\section*{The oscillation threshold of a Mott switch with parallel capacitance}

A source of constant voltage $V_s>0$ feeds a node through a resistor $R_L$. From this node to ground run two parallel branches: a capacitor $C$ and a switch of resistance $R(T)$. The switch has one uniform temperature $T$, a constant heat capacity $C_{th}$ and a constant thermal resistance $R_{th}$ to surroundings at $T_0$. Its resistance is a smooth, positive, single-valued function of $T$. With node voltage $V$ and switch current $I=V/R$, charge and energy balance read
\begin{equation}
C\,\frac{dV}{dt}=\frac{V_s-V}{R_L}-\frac{V}{R(T)},\qquad
C_{th}\,\frac{dT}{dt}=\frac{V^2}{R(T)}-\frac{T-T_0}{R_{th}} .
\label{model}
\end{equation}
A prime means $d/dT$. The cooling time is $\tau=R_{th}C_{th}$, and the feedback number at a steady state is
\begin{equation}
a=R_{th}I^2R' .
\label{adef}
\end{equation}

\subsection*{Problem 1: Voltage or current held fixed}

Displace the temperature from its steady value by a small $\theta$. Find how $\theta$ evolves (i) at fixed $V$ and (ii) at fixed $I$.

\paragraph{Pause and predict.} Suppose $R'<0$. Which of the two constraints can make a warm switch grow warmer still?

\paragraph{Solution.} At fixed voltage the heating $V^2/R$ changes by $-I^2R'\theta$. At fixed current the heating $I^2R$ changes by $+I^2R'\theta$. The energy balance therefore gives
\begin{equation}
\tau\dot\theta=-(1+a)\,\theta\quad(V\ \mathrm{fixed}),\qquad
\tau\dot\theta=-(1-a)\,\theta\quad(I\ \mathrm{fixed}).
\end{equation}
For $a<-1$ the displacement grows at fixed voltage and decays at fixed current. The capacitor opposes changes of $V$, so it pushes the circuit towards the first case.

In the steady state $I^2R=(T-T_0)/R_{th}$. Inserting this into (\ref{adef}) gives
\begin{equation}
a=(T-T_0)\,\frac{R'}{R}.
\label{alog}
\end{equation}
At a given operating temperature, $a$ does not depend on $R_{th}$.

\subsection*{Problem 2: The slope of the steady characteristic}

Find $R_d=dV/dI$ along the curve of steady states, for $a<-1$.

\paragraph{Pause and predict.} Fixed voltage is unstable and fixed current is stable. What sign should $R_d$ have?

\paragraph{Solution.} The steady states obey $V^2=(T-T_0)R/R_{th}$ and $I^2=(T-T_0)/(R_{th}R)$. Logarithmic differentiation with respect to $T$, followed by (\ref{alog}), gives
\begin{equation}
\frac{d\ln V}{d\ln I}=\frac{1+a}{1-a},\qquad
R_d=R\,\frac{1+a}{1-a}=-R\,\frac{|a|-1}{|a|+1}.
\label{rd}
\end{equation}
The slope is negative.

\subsection*{Problem 3: Two coupled small deviations}

Let both $V$ and $T$ deviate from a steady state, by $v$ and $\theta$. Find the trace and determinant of the linear system.

\paragraph{Pause and predict.} Which of these two quantities changes sign when $C$ alone is varied?

\paragraph{Solution.} Linearising (\ref{model}) gives
\begin{equation}
\dot v=-\frac{G}{C}\,v+\frac{IR'}{RC}\,\theta,\qquad
\dot\theta=\frac{2IR_{th}}{\tau}\,v-\frac{1+a}{\tau}\,\theta,\qquad
G=\frac1R+\frac1{R_L}.
\end{equation}
The trace is the sum of the diagonal coefficients:
\begin{equation}
S=-\frac{G}{C}-\frac{1+a}{\tau}=\frac{|a|-1}{\tau}-\frac{G}{C}.
\label{trace}
\end{equation}
In the determinant, the product of the off-diagonal coefficients is $2a/(RC\tau)$. Hence
\begin{equation}
D=\frac{1}{C\tau}\left[G(1+a)-\frac{2a}{R}\right]
=\frac{1}{C\tau}\left[\frac{|a|+1}{R}-\frac{|a|-1}{R_L}\right].
\label{det}
\end{equation}
The capacitance enters $D$ as a positive factor, so it cannot change the sign of $D$. It can change the sign of $S$.

\subsection*{Problem 4: The threshold}

Find the conditions under which both deviations grow, so that the steady state repels every nearby state.

\paragraph{Pause and predict.} The eigenvalues solve $\lambda^2-S\lambda+D=0$. Which signs of $S$ and $D$ are needed?

\paragraph{Solution.} The eigenvalues have sum $S$ and product $D$. Both have positive real parts exactly when $S>0$ and $D>0$. From (\ref{trace}) and (\ref{det}) these conditions are
\begin{equation}
C>C_c=\frac{\tau\,(1/R+1/R_L)}{|a|-1},\qquad
R_L>R\,\frac{|a|-1}{|a|+1}=|R_d| .
\label{threshold}
\end{equation}
If $R_L<|R_d|$, then $D<0$ and the eigenvalues are real with opposite signs. One deviation then grows without oscillating, whatever the value of $C$. If $R_L>|R_d|$ and $C<C_c$, both deviations decay.

\subsection*{Problem 5: Frequency, and the range of oscillating growth}

Take $R_L>|R_d|$. Find the angular frequency at $C=C_c$ and the capacitances above $C_c$ for which small deviations oscillate as they grow.

\paragraph{Pause and predict.} Does every $C>C_c$ give complex eigenvalues?

\paragraph{Solution.} Define
\begin{equation}
g=\frac{\tau G}{C},\qquad p=\frac{2|a|R_L}{R+R_L},\qquad q=p-|a|+1 .
\end{equation}
Then $\tau S=p-q-g$ and $\tau^2D=gq$, with $q>0$ because $D>0$. At threshold $g=|a|-1$ and $S=0$, so $\lambda=\pm i\omega_0$ with
\begin{equation}
\omega_0=\frac{\sqrt{(|a|-1)\,q}}{\tau}.
\label{omega}
\end{equation}
The eigenvalues are complex when $S^2<4D$. The difference factorises:
\begin{equation}
\tau^2(S^2-4D)=\left[g-(\sqrt p-\sqrt q)^2\right]\left[g-(\sqrt p+\sqrt q)^2\right].
\end{equation}
The threshold value $g=p-q=(\sqrt p-\sqrt q)(\sqrt p+\sqrt q)$ lies between the two roots. Raising $C$ lowers $g$, so growth is oscillatory for
\begin{equation}
C_c<C<C_s,\qquad C_s=\frac{\tau G}{(\sqrt p-\sqrt q)^2}.
\label{window}
\end{equation}
Above $C_s$ the eigenvalues are real and positive: small deviations grow without oscillating.

\subsection*{Problem 6: From growth to a sustained cycle}

Let $R'<0$ and $R_m<R(T)<R_i$ with constants $R_m,R_i>0$, and choose $R_L\ge R_i$. Show that (\ref{model}) has a sustained oscillation whenever its steady state has $a<-1$ and $C>C_c$.

\paragraph{Pause and predict.} The steady state repels. What else must be excluded before a bounded trajectory in the $(V,T)$ plane is forced onto a cycle?

\paragraph{Solution.} A second steady state must be excluded, as must escape to infinity. Eliminating $V$ from the steady equations gives
\begin{equation}
h(T)=\frac{(T-T_0)(R+R_L)^2}{R}=R_{th}V_s^2,\qquad
\frac{h'}{h}=\frac{1}{T-T_0}+\frac{R'}{R}\,\frac{R-R_L}{R+R_L}.
\end{equation}
Steady states have $T>T_0$, where both terms of $h'/h$ are positive. Thus $h$ increases and there is one steady state.

Now consider the rectangle $0\le V\le V_s$, $T_0\le T\le T_0+R_{th}V_s^2/R_m$. On its edges, $\dot V>0$ at $V=0$, $\dot V<0$ at $V=V_s$, $\dot T\ge0$ at the lowest temperature and $\dot T<0$ at the highest. No trajectory leaves it.

Since $R_L\ge R_i>R>|R_d|$, the second condition in (\ref{threshold}) holds, and $C>C_c$ makes the steady state repelling. By the Poincar\'e--Bendixson theorem, every other trajectory in the rectangle is or approaches a periodic orbit. This covers $C>C_s$ too: there the departure starts without oscillation, but a cycle still follows.

\subsection*{Problem 7: A suspended VO$_2$-type bridge with slow cooling}

Represent the bridge by the model resistance
\begin{equation}
R(T)=R_m+\frac{R_i-R_m}{1+\exp[(T-T_*)/w]} .
\end{equation}
The assumed parameters are $R_i=20$~k$\Omega$, $R_m=1$~k$\Omega$, $T_*=340$~K, $w=5$~K, $R_{th}=1000$~K/mW and $C_{th}=100$~pJ/K. The surroundings are at 300~K, and $R_L=25$~k$\Omega$. Set $V_s$ so that the steady temperature is $T_*$. Find the threshold, and decide what happens at $C=10$~nF.

\paragraph{Pause and predict.} If $R_{th}$ is doubled at the same $T_*$ and $C_{th}$, what happens to $C_c$?

\paragraph{Solution.} At $T_*$ the resistance and its slope are
\begin{equation}
R=\frac{R_i+R_m}{2}=10.5\ \mathrm{k}\Omega,\qquad
R'=-\frac{R_i-R_m}{4w}=-0.950\ \mathrm{k}\Omega/\mathrm{K}.
\end{equation}
Equation (\ref{alog}) gives $|a|=3.62$ with $a<-1$. The steady power is $(T_*-T_0)/R_{th}=0.0400$~mW, the current is 0.0617~mA, and the required source voltage is $V_s=I(R+R_L)=2.19$~V.

From (\ref{rd}), $|R_d|=5.95$~k$\Omega$, which is below $R_L$. The cooling time is $\tau=0.100$~ms. Equations (\ref{threshold}), (\ref{omega}) and (\ref{window}) then give
\begin{equation}
C_c=5.16\ \mathrm{nF},\qquad
\frac{\omega_0}{2\pi}=4.05\ \mathrm{kHz},\qquad
C_s=29.0\ \mathrm{nF}.
\end{equation}

The chosen capacitance lies between $C_c$ and $C_s$. Small deviations therefore grow as oscillations, with rate $S/2=6.33$~ms$^{-1}$ and frequency $\sqrt{D-S^2/4}/(2\pi)=2.73$~kHz. Because $R_L>R_i$, Problem 6 applies, and the model bridge settles into a sustained cycle from any start in the rectangle other than the steady state itself.

Solving $\lambda^2-S\lambda+D=0$ for the bridge at each capacitance, with $R_L=25$ k$\Omega$ and the steady temperature held at $T_*=340$ K, gives the real and imaginary parts plotted here. The two real parts coincide while the eigenvalues are complex, and they pass through zero at $C_c$, where the imaginary part is still finite. At $C_s$ the imaginary part vanishes and the real parts separate, both remaining positive.

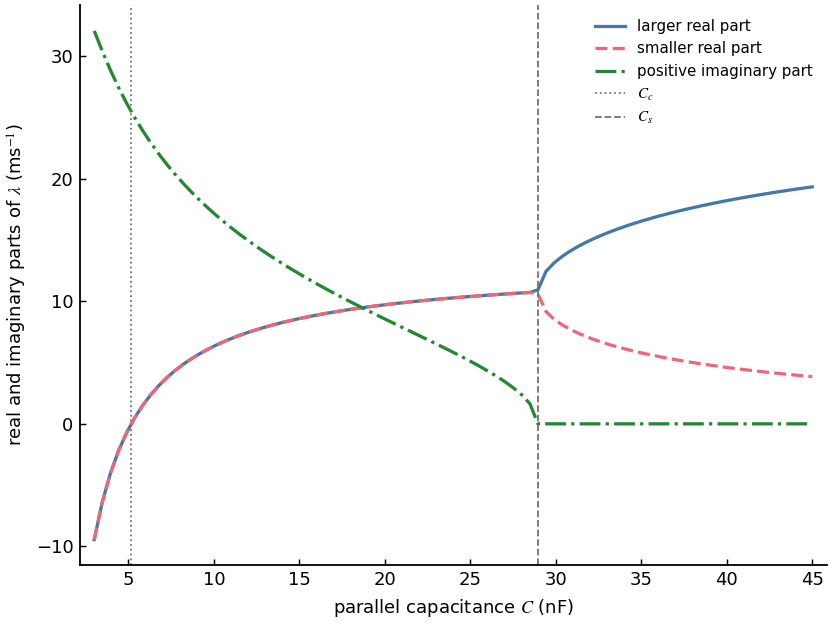

Doubling $R_{th}$ leaves $a$, $R$ and $R_L$ unchanged but doubles $\tau$. The threshold capacitance doubles, while the threshold frequency and the steady power halve. Slower cooling by this route thus demands a larger parallel capacitance for oscillation.